APPENDIX. RESPONSE OF THE LONGEST CARRY CHAIN IN A 40-BIT ACCUMULATOR

Question

An n-bit accumulator replaces its content s by s + x modulo 2ⁿ, where n = 40, x is the incoming word and the carry-in is 0. The initial content is uniformly random. The words are uniformly random, independent of one another and of the initial content. How does the mean length of the longest carry chain respond when one condition is changed as follows?

(a) The carry path is cut into lanes of 20 bits, and one lane is considered.
(b) The bits of x stay independent, but each is 1 with probability 0.25 instead of 1/2.
(c) The words are random in their lowest 20 bits and zero above.
(d) The accumulator subtracts, by adding the bitwise complement of the word with carry-in 1.
(e) For one addition, x is the two's complement of the content s itself.

Conventions and model

A position generates a carry if sᵢ = xᵢ = 1, propagates one if sᵢ ≠ xᵢ, and kills it if sᵢ = xᵢ = 0. A chain of length v is a generating position followed by v − 1 propagating positions directly above it. Its carry thus leaves v successive positions. A chain started by the carry-in is counted in the same way: v propagating positions from the lowest one upward give length v. L is the length of the longest chain, with L = 0 if there is none. The worst case is L = n, reached when the lowest position generates and all others propagate.

To turn length into time, all carries are reset to 0 before an addition, and each position emits its carry an assumed τ = 12 ps after the cause is present. The last carry then appears at time Lτ.

The bound

For a fixed word, addition modulo 2ⁿ permutes the possible contents. The content therefore stays uniform and independent of the next word, in cases (a) to (d) as well.

Let tᵢ = sᵢ ⊕ xᵢ (exclusive or). For every fixed x the bits tᵢ are independent and uniform, so t is independent of x. Position i propagates if tᵢ = 1 and generates if tᵢ = 0 and xᵢ = 1. A chain that starts at i and reaches length v or more has probability P(xᵢ = 1)·2⁻ᵛ, provided that v positions are available.

Let w be the mean number of ones in x, and define the effective length m = 2w. Adding the probabilities over all starting positions gives

P(L ≥ v) ≤ m / 2ᵛ⁺¹.

The mean is E[L] = Σ P(L ≥ v), summed over v ≥ 1. For m ≥ 2 write m = 2ᴷ(1 + y), with integer K ≥ 1 and 0 ≤ y < 1. The K − 1 terms with v < K are at most 1 each. The terms with v ≥ K add up to at most m/2ᴷ = 1 + y. Hence

E[L] ≤ K + y ≤ K + log₂(1 + y) = log₂ m.

The second inequality holds because log₂(1 + y) is concave and equals y at y = 0 and y = 1. For uniform words w = n/2 and m = n, which gives the Burks–Goldstine–von Neumann bound E[L] ≤ log₂ n for n ≥ 2. Here it is 5.32.

Prediction by reasoning

The sign follows from the set of chains. The size is estimated from the shift of log₂ m, an estimate that the calculation below tests.

(a) Chains inside the lowest lane are contained in chains of the full word, so L cannot grow. Every lane has the same distribution. Halving n halves m, and the predicted change is −1.

(b) Keep t fixed and turn some ones of x into zeros. Generating positions disappear, while propagating positions remain. L cannot grow. The mean number of ones is halved, so the predicted change is again −1.

(c) The same argument applies, since the upper ones of x are removed. The mean number of ones is again halved, and the prediction is −1. Chains from the lower part may still run through the upper part, because a zero in x propagates wherever s has a one.

(d) The complement of a uniform word is uniform, so m is unchanged by complementing. The carry-in adds one possible origin, and L cannot shrink. Its chain reaches length v with probability 2⁻ᵛ = 2/2ᵛ⁺¹, which replaces m by m + 2. The predicted change is log₂((n + 2)/n) = +0.0704.

(e) Both operands are still uniform, but x is now determined by s, and the bound no longer applies. If the lowest one of s stands at position r, counted from 0, then x also has its lowest one there. That position generates, and above it x is the complement of s, so every position propagates. The chain has length n − r. Since small r is the most probable, the mean must rise to nearly the full width.

Calculation

In the original case and in (a) to (c), the bits of x are independent. Let a be the probability that a chain of length at least v starts at a given permitted position, and let N − v + 1 be the number of permitted positions. Two blocks of v positions, each with a generating position at the bottom and propagating positions above it, cannot overlap. There are C(N − j(v − 1), j) ways to place j such blocks, and each arrangement has probability aʲ. Inclusion and exclusion give

P(L ≥ v) = Σ (−1)ʲ⁺¹ C(N − j(v − 1), j) aʲ, summed over j ≥ 1 with jv ≤ N.

The parameters are:

Original: N = 40, a = 2⁻ᵛ⁻¹.
(a) N = 20, a = 2⁻ᵛ⁻¹.
(b) N = 40, a = 0.25 · 2⁻ᵛ.
(c) N = min(40, 20 + v − 1), a = 2⁻ᵛ⁻¹.

Summation over v gives the means:

Original: E[L] = 4.62, mean time 55.4 ps.
(a) E[L] = 3.58, change −1.04, mean time 43.0 ps.
(b) E[L] = 3.62, change −1.00, mean time 43.4 ps.
(c) E[L] = 3.82, change −0.800, mean time 45.8 ps.

All three changes have the predicted sign and lie within a quarter of a position of −1. The bound is 4.32 in each case, but the means increase from (a) to (b) to (c). The bound depends on the mean number of ones alone, whereas the mean of L also depends on the room above each starting position and on how the ones are distributed.

The probability that a bit of x is 1 is varied in the plot, with independent bits and n = 40 held fixed. The mean stays below the bound throughout, and both curves fall more steeply as ones become rarer. From 1/2, the original case at the right edge, to the marked value 0.25 of case (b), each drops by about one position.

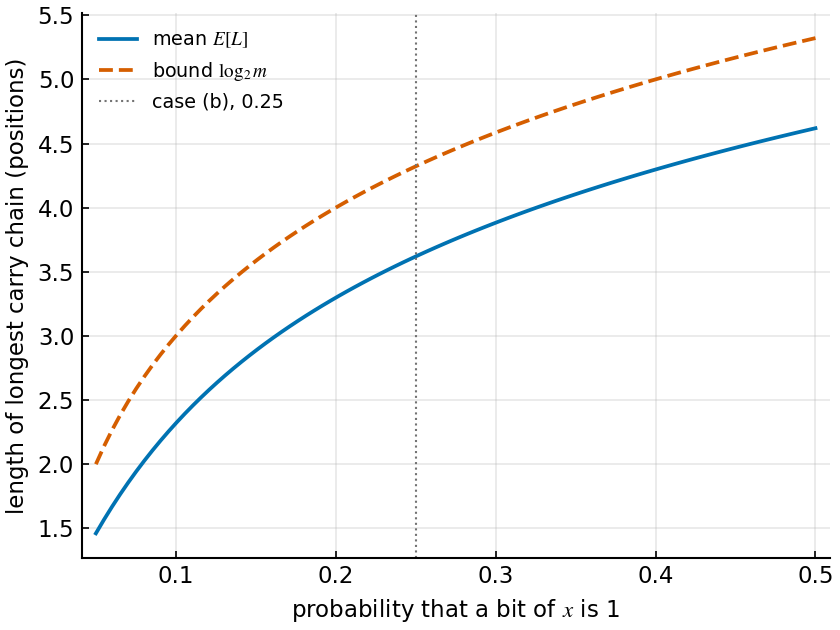

For (d), the carry-in raises L from below v to v or more when the lowest v positions all propagate and the remaining n − v positions contain no chain of length v. With L′ the longest chain in those n − v positions, without carry-in, the change is

ΔE[L] = Σ 2⁻ᵛ P(L′ < v), summed over v from 1 to n.

This gives +0.0750, compared with the predicted +0.0704. The mean becomes 4.69, and the mean time rises by 0.899 ps.

For (e), the lowest one stands at position r with probability 2⁻ʳ⁻¹, and s = 0 gives L = 0. Hence

E[L] = Σ (n − r) 2⁻ʳ⁻¹ = n − 1 + 2⁻ⁿ, summed over r from 0 to n − 1.

The mean is 39, a change of +34.4, and the mean time is 468 ps. The worst case takes 480 ps.

Answer

Halving the lane width, the density of ones or the random part of the word shortens the mean longest chain by roughly one position. Subtraction lengthens it by 0.0750 positions. Making the word the negative of the content removes the independence on which the logarithmic bound rests, and the mean comes within one position of the worst case.